Steady upstream tail of a trace precursor against the nitrogen purge: 1D model, uniform speed $U=166$ cm/s, passive walls, port 40 cm from the clean inlet. The diffusivity $D=150$ cm²/s is a rough value, and the 4 cm mesh is coarse on purpose. In (b), every upwind run is a straight line from the same corner as the exact one. So each mesh has its own effective diffusivity $D_a$, and the dashed 1% line should let me read it off.

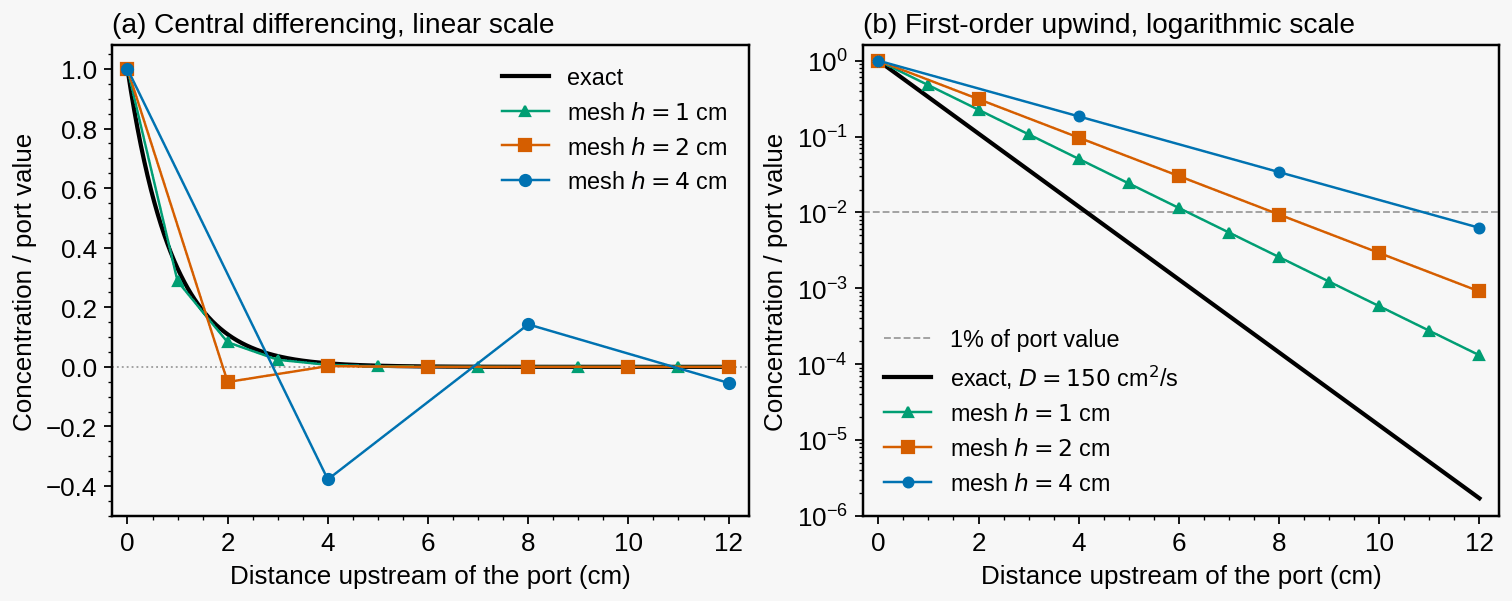

Far from the inlet the exact tail is $e^{-Ud/D}$, with $d$ the distance upstream of the port. The distance to 1% is therefore proportional to diffusivity, and $U$ cancels in a ratio of crossings. Black crosses the dashed line at about 4.2 cm, orange at about 7.9 cm:

$$D_a(2\ \text{cm})\approx150\times\frac{7.9}{4.2}\approx280\ \text{cm}^2/\text{s}.$$

The textbook numerical diffusivity for first-order upwind is $Uh/2$, with $h$ the mesh spacing. For orange that makes $150+166=316$, somewhat more than I read.

Blue is the harder test. There $Uh/2=332$, total 482 cm²/s, which would put the 1% crossing at $4.2\times482/150\approx13.5$ cm, off the right edge of the panel. The blue line gets there inside the panel. Its crossing, divided by 4.2 and multiplied by 150, is the diffusivity this run really has.

Why less than 482? Upwind with $D$ is algebraically identical to *central differencing* with $D+Uh/2$, and central differencing has an error of its own. Panel (a) shows its sign: the green triangles at 1, 2 and 3 cm sit below the black curve. While it doesn't oscillate, the central scheme decays too fast.

Check that this is enough for blue. With 482 cm²/s the cell Péclet number is $p'=664/482=1.38$, below the oscillation limit of 2. Drop per 4 cm cell:

- true exponential with 482 cm²/s: $e^{1.38}\approx4.0$, first marker at 0.25
- central scheme with 482 cm²/s: $(2+1.38)/(2-1.38)\approx5.5$, first marker at 0.18

The first blue marker in (b) is clearly below 0.25 and fits the second. So the two errors partly cancel: added diffusion stretches the tail, and the central stencil shortens it again.

Without the rounding, the drop per cell is $1+Uh/D=5.43$, so

$$D_a=\frac{Uh}{\ln(1+Uh/D)}=\frac{664}{\ln5.43}\approx390\ \text{cm}^2/\text{s}.$$

The crossing read from the blue line should land close to this.

Consequence for fitting: if I fitted an exponential to the blue markers, it would pass through all of them and return this $D_a$, over two and a half times the value I put in. The residuals would give no hint of it; a second mesh would.